Dear colleague,

The amplifier that reads your silicon double dot trades gain against speed through one number, its energy decay rate $\kappa$. Let $G$ be the phase-preserving power gain at band centre and $B$ the full angular bandwidth between half-power points. As the pump approaches the oscillation threshold,
\begin{equation}
\sqrt{G}\,B\longrightarrow\kappa .
\label{law}
\end{equation}
I derive this below, together with its first correction, the settling time after a change of spin signal, and the demand that gain puts on pump stability.

\section*{Premises and conventions}

The amplifier is a single mode of capacitance $C$ and inductance $L$, with $\omega_0=1/\sqrt{LC}$. Its Josephson inductance is modulated by a pump at $2\omega_0$:
\begin{equation}
\frac{1}{L(t)}=\frac{1}{L}\left[1+\epsilon\sin(2\omega_0t)\right].
\label{mod}
\end{equation}
The signal is small enough that the energy is quadratic in the flux, and the pump is not depleted. The mode couples to one port, with a strength independent of frequency over the band, and has no other loss. The rates $\kappa$ and $s$ (the pump coupling defined below) and the signal detuning $|\omega|$ are small compared with $\omega_0$, and I work to leading order in these ratios.

The dot enters through its reflected probe tone. This tone reaches the amplifier with complex amplitude $\beta_0$ for one spin outcome and $\beta_1$ for the other. The amplifier output does not return to the dot.

Detunings $\omega$ are angular frequencies measured from $\omega_0$, half the pump frequency. A tone varies as $e^{-i\omega t}$ in the frame rotating at $\omega_0$. Input and output amplitudes are normalised so that their squared moduli are photon fluxes.

\section*{From the modulated inductance to the pump coupling}

Write the flux as $\Phi=\sqrt{\hbar Z/2}\,(a+a^\dagger)$ with $Z=\sqrt{L/C}$ and $[a,a^\dagger]=1$. Since $Z/L=\omega_0$, the inductive energy $\Phi^2/2L$ equals $(\hbar\omega_0/4)(a+a^\dagger)^2$. The modulation therefore adds
\begin{equation}
H_p=\frac{\hbar\omega_0\epsilon}{4}\sin(2\omega_0t)\,(a+a^\dagger)^2 .
\end{equation}
In the rotating frame $a$ becomes $a\,e^{-i\omega_0t}$, so $a^{\dagger2}$ carries the factor $e^{2i\omega_0t}$ and $a^2$ its conjugate. The terms $aa^\dagger$ and $a^\dagger a$ carry no such factor. Because the amplitudes change slowly on the scale of $1/\omega_0$, the leading-order Hamiltonian is the average over one period. The required averages are
\begin{equation}
\overline{\sin(2\omega_0t)\,e^{\pm2i\omega_0t}}=\pm\frac{i}{2},\qquad
\overline{\sin(2\omega_0t)}=0 .
\end{equation}
What remains is
\begin{equation}
H=\frac{i\hbar s}{2}\left(a^{\dagger2}-a^2\right),\qquad
s=\frac{\omega_0\epsilon}{4}.
\label{ham}
\end{equation}
The commutator $[a^{\dagger2},a]=-2a^\dagger$ turns the Heisenberg equation $\dot a=(i/\hbar)[H,a]$ into $\dot a=s\,a^\dagger$. The pump thus couples the amplitude to its own conjugate, at the rate $s$.

\section*{The port}

Let $\alpha=\langle a\rangle$, and let $\beta_{\rm in}$ and $\beta_{\rm out}$ be the mean fields travelling towards and away from the mode. For a port with frequency-independent coupling, input--output theory gives
\begin{equation}
\dot\alpha=-\frac{\kappa}{2}\alpha+s\,\alpha^*+\sqrt{\kappa}\,\beta_{\rm in},\qquad
\beta_{\rm out}=\sqrt{\kappa}\,\alpha-\beta_{\rm in}.
\label{eom}
\end{equation}
With pump and input off, $|\alpha|^2$ decays at the rate $\kappa$, which identifies $\kappa$ as the energy decay rate. The second relation agrees with the absence of internal loss. For $s=0$, both $d|\alpha|^2/dt$ and $|\beta_{\rm in}|^2-|\beta_{\rm out}|^2$ equal $-\kappa|\alpha|^2+\sqrt\kappa(\alpha^*\beta_{\rm in}+\alpha\beta_{\rm in}^*)$, so every photon that enters is either stored or returned.

Split the amplitude into real and imaginary parts, $\alpha=x+iy$. Without input, (\ref{eom}) gives
\begin{equation}
\dot x=-\left(\frac{\kappa}{2}-s\right)x,\qquad
\dot y=-\left(\frac{\kappa}{2}+s\right)y .
\label{quad}
\end{equation}
Both parts decay if $0<s<\kappa/2$, which I assume from here on. The threshold is $s=\kappa/2$, where $x$ ceases to decay.

\section*{Response to a detuned tone}

Take $\beta_{\rm in}=u\,e^{-i\omega t}$ with $\omega\neq0$. The conjugate coupling creates a second component at $-\omega$, the idler, so the steady solution has the form
\begin{equation}
\alpha=p\,e^{-i\omega t}+q^*e^{i\omega t}.
\end{equation}
Insert this into (\ref{eom}) and match the two exponentials separately. After conjugation of the second equation,
\begin{equation}
\left(\frac{\kappa}{2}-i\omega\right)p-s\,q=\sqrt\kappa\,u,\qquad
\left(\frac{\kappa}{2}-i\omega\right)q-s\,p=0 .
\end{equation}
With the determinant $D=(\kappa/2-i\omega)^2-s^2$, the solution is
\begin{equation}
p=\frac{\sqrt\kappa\,(\kappa/2-i\omega)}{D}\,u,\qquad
q=\frac{\sqrt\kappa\,s}{D}\,u .
\end{equation}
The output at $\omega$ is $\sqrt\kappa\,p-u=g_S\,u$, and the output at $-\omega$ is $\sqrt\kappa\,q^*=g_I^*u^*$. Putting the first over the common denominator gives the numerator
\begin{equation}
\kappa\left(\frac{\kappa}{2}-i\omega\right)-\left(\frac{\kappa}{2}-i\omega\right)^2+s^2
=\left(\frac{\kappa}{2}-i\omega\right)\left(\frac{\kappa}{2}+i\omega\right)+s^2 ,
\end{equation}
and hence
\begin{equation}
g_S=\frac{\kappa^2/4+s^2+\omega^2}{D},\qquad
g_I=\frac{\kappa s}{D}.
\label{scatt}
\end{equation}
A phase shift of $u$ shifts the output at $\omega$ by the same angle, whatever the phase of $u$. This is the sense in which the gain $G(\omega)=|g_S|^2$ is phase-preserving. By linearity, the two spin outcomes leave the amplifier with separation $|g_S|\,|\beta_1-\beta_0|$.

The centre gain $G$ is the limit $\omega\to0$ of this direct gain:
\begin{equation}
\sqrt G=\frac{\kappa^2/4+s^2}{\kappa^2/4-s^2}.
\label{centre}
\end{equation}

\section*{The shape of the gain curve}

Define $v=\kappa^2/4+s^2+\omega^2$. Factoring $D$ as a difference of squares and taking moduli,
\begin{equation}
|D|^2=\left[\left(\frac{\kappa}{2}-s\right)^2+\omega^2\right]
\left[\left(\frac{\kappa}{2}+s\right)^2+\omega^2\right]
=(v-\kappa s)(v+\kappa s).
\end{equation}
The gain therefore depends on frequency through $v$ alone:
\begin{equation}
G(\omega)=\frac{v^2}{v^2-\kappa^2s^2}=\left[1-\frac{\kappa^2s^2}{v^2}\right]^{-1}.
\label{shape}
\end{equation}
It also follows that $|g_S|^2-|g_I|^2=1$. For unit input flux, the flux added at the signal frequency equals the idler flux, as expected when the pump creates photons in pairs.

Below threshold $v>\kappa s$, and $v$ grows with $|\omega|$. The gain consequently falls monotonically from $G$ at the centre towards 1 far away. A half-power point exists if $G/2>1$, and there is then one on each side of the centre.

\section*{The bandwidth in closed form}

Let $v_0$ be the value of $v$ at the centre and $v_h$ its value at a half-power point $\pm\omega_h$. Equation (\ref{shape}), evaluated at gains $G$ and $G/2$, gives
\begin{equation}
\frac{\kappa^2s^2}{v_0^2}=1-\frac1G,\qquad
\frac{\kappa^2s^2}{v_h^2}=1-\frac2G .
\end{equation}
Since $v_h-v_0=\omega_h^2$,
\begin{equation}
\omega_h^2=\kappa s\left[\frac{1}{\sqrt{1-2/G}}-\frac{1}{\sqrt{1-1/G}}\right].
\end{equation}
The pump coupling can be eliminated in favour of the amplitude gain $g=\sqrt G$. Solving (\ref{centre}) for $s$,
\begin{equation}
s=\frac{\kappa}{2}\sqrt{\frac{g-1}{g+1}} .
\label{pump}
\end{equation}
With $B=2\omega_h$, the squared gain-bandwidth product becomes
\begin{equation}
\left(\frac{gB}{\kappa}\right)^2=2g^2\sqrt{\frac{g-1}{g+1}}
\left[\frac{1}{\sqrt{1-2/g^2}}-\frac{1}{\sqrt{1-1/g^2}}\right].
\label{closed}
\end{equation}
This holds for every $g^2>2$ within the premises. The right-hand side contains no property of the circuit: at a chosen gain, $B$ is proportional to $\kappa$.

\section*{The approach to threshold}

As $s\to\kappa/2$ at fixed $\kappa$, the denominator of (\ref{centre}) vanishes and $g\to\infty$. Expand (\ref{closed}) in $1/g$. The two factors are
\begin{equation}
\sqrt{\frac{g-1}{g+1}}=1-\frac1g+O(g^{-2}),\qquad
\left[\cdots\right]=\frac{1}{2g^2}+O(g^{-4}).
\end{equation}
The second follows from $(1-z)^{-1/2}=1+z/2+O(z^2)$ with $z=2/g^2$ and $z=1/g^2$. Their product with $2g^2$ is $1-1/g+O(g^{-2})$, and its square root is
\begin{equation}
\frac{\sqrt G\,B}{\kappa}=1-\frac{1}{2\sqrt G}+O\left(\frac1G\right).
\label{corr}
\end{equation}
The limit is (\ref{law}).

The scaled product $\sqrt G\,B/\kappa$ is plotted against the centre power gain $G$, in the closed form (\ref{closed}) and with the first correction (\ref{corr}); the curves are the same for every $\kappa$. The closed form starts above the threshold law at low gain, dips below it, and then rises back towards 1. The first correction lies too low at small $G$ but merges with the closed form as the gain grows.

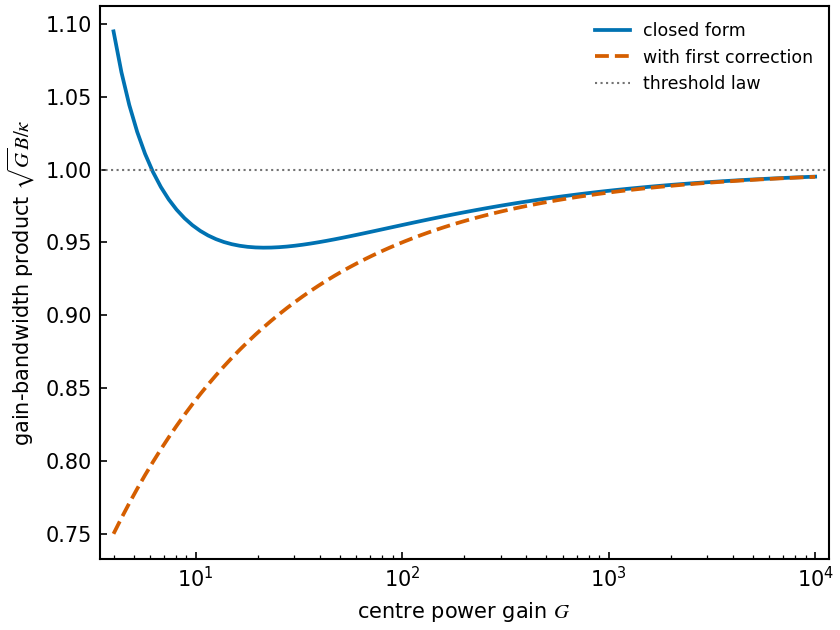

The origin of the law is visible in the decay rates. Put $\delta=\kappa/2-s$ and let $\delta\to0$ with $\omega/\delta$ fixed. One factor of $|D|^2$ is then $\delta^2+\omega^2$, the other tends to $\kappa^2$, and $v$ tends to $\kappa^2/2$. The gain approaches the Lorentzian
\begin{equation}
G(\omega)\simeq\frac{\kappa^2/4}{\delta^2+\omega^2}.
\end{equation}
Its centre amplitude gain is $\kappa/2\delta$ and its full width is $2\delta$. The small rate $\delta$ cancels from their product and leaves $\kappa$.

\section*{If you measure a quadrature gain instead}

A tone at $\omega=0$ coincides with its own idler, and the gain then depends on phase. To treat a signal carried by the real part, let $x_{\rm in}$ and $x_{\rm out}$ be the real parts of the port fields. Equation (\ref{eom}) gives the transfer function
\begin{equation}
\frac{x_{\rm out}}{x_{\rm in}}=\frac{\kappa}{\delta-i\omega}-1
=\frac{m+i\omega}{\delta-i\omega},\qquad m=\frac{\kappa}{2}+s ,
\end{equation}
where I used $\kappa-\delta=m$. The centre amplitude gain is $m/\delta$. Setting the squared modulus $(m^2+\omega^2)/(\delta^2+\omega^2)$ equal to $m^2/2\delta^2$ yields the half-power points
\begin{equation}
\omega^2=\frac{m^2\delta^2}{m^2-2\delta^2},\qquad m^2>2\delta^2 .
\end{equation}
The product of centre amplitude gain and full width is therefore
\begin{equation}
\frac{m}{\delta}\,\frac{2m\delta}{\sqrt{m^2-2\delta^2}}
=\frac{2m^2}{\sqrt{m^2-2\delta^2}}\longrightarrow2\kappa .
\end{equation}
The factor of two comes from the definition of gain: near threshold the quadrature amplitude gain $m/\delta$ tends to $2\sqrt G$, while the width still tends to $2\delta$. A quadrature gain inserted into (\ref{law}) would thus give half the correct bandwidth.

\section*{What this means for the spin signal}

\textbf{Usable band.} Phase-preserving operation requires that the input at $\omega$ should not overlap with the idler of another input component. Confining the signal to one side of half the pump frequency meets this condition. The half-power band available there is $B/2$.

\textbf{Settling.} Suppose that the spin outcome changes and the probe amplitude switches from $\beta_0$ to $\beta_1$. The difference between $\alpha$ and its new steady solution obeys the equations without input, (\ref{quad}). Its slower part decays with time constant
\begin{equation}
\tau=\frac{1}{\kappa/2-s}
=\frac{2}{\kappa}\left[1-\sqrt{\frac{g-1}{g+1}}\right]^{-1},
\label{tau}
\end{equation}
which approaches $2\sqrt G/\kappa$ near threshold. Near threshold and at fixed $\kappa$, the settling time therefore grows in proportion to the amplitude gain.

\textbf{Pump stability.} Differentiating the logarithm of (\ref{centre}) with respect to $\ln s$ gives
\begin{equation}
\frac{d\ln g}{d\ln s}=\frac{2s^2}{\kappa^2/4+s^2}+\frac{2s^2}{\kappa^2/4-s^2}
=\frac{\kappa^2s^2}{\kappa^4/16-s^4}=g-\frac1g .
\label{sens}
\end{equation}
The last step uses $\kappa^2s^2=(\kappa^2/4+s^2)^2-(\kappa^2/4-s^2)^2$. Since $s\propto\epsilon$, a small fractional drift of the modulation depth reappears in the amplitude gain multiplied by $g-1/g$.

\section*{Your amplifier at 600 MHz}

Take a model amplifier with $\omega_0/2\pi=600$ MHz and an assumed linewidth $\kappa/2\pi=30$ MHz. The ratio $\kappa/\omega_0$ is 0.0500. Let the target be a centre power gain $G=100$, or 20 dB.

Equation (\ref{pump}) requires $s/2\pi=13.6$ MHz, against a threshold of 15 MHz. By (\ref{ham}), the corresponding modulation depth is $\epsilon=0.0905$. The bandwidth follows at three levels:
\begin{center}
\begin{tabular}{ll}
Expression & $B/2\pi$ (MHz)\\
\hline
Threshold law (\ref{law}) & 3\\
With the first correction (\ref{corr}) & 2.85\\
Closed form (\ref{closed}) & 2.89
\end{tabular}
\end{center}

Place the dot's probe tone 0.5 MHz above half the pump frequency, at 600.5 MHz. Its idler then appears at 599.5 MHz. The probe lies inside the one-sided half-power band of 1.44 MHz, and (\ref{shape}) gives it a power gain of 89.2.

After a change of spin signal, the slower transient has $\tau=111$ ns and needs 512 ns to fall by a factor of 100. The pump-drift multiplier (\ref{sens}) is 9.90. For this model amplifier, the threshold law thus overestimates the closed-form bandwidth by 4.0 per cent.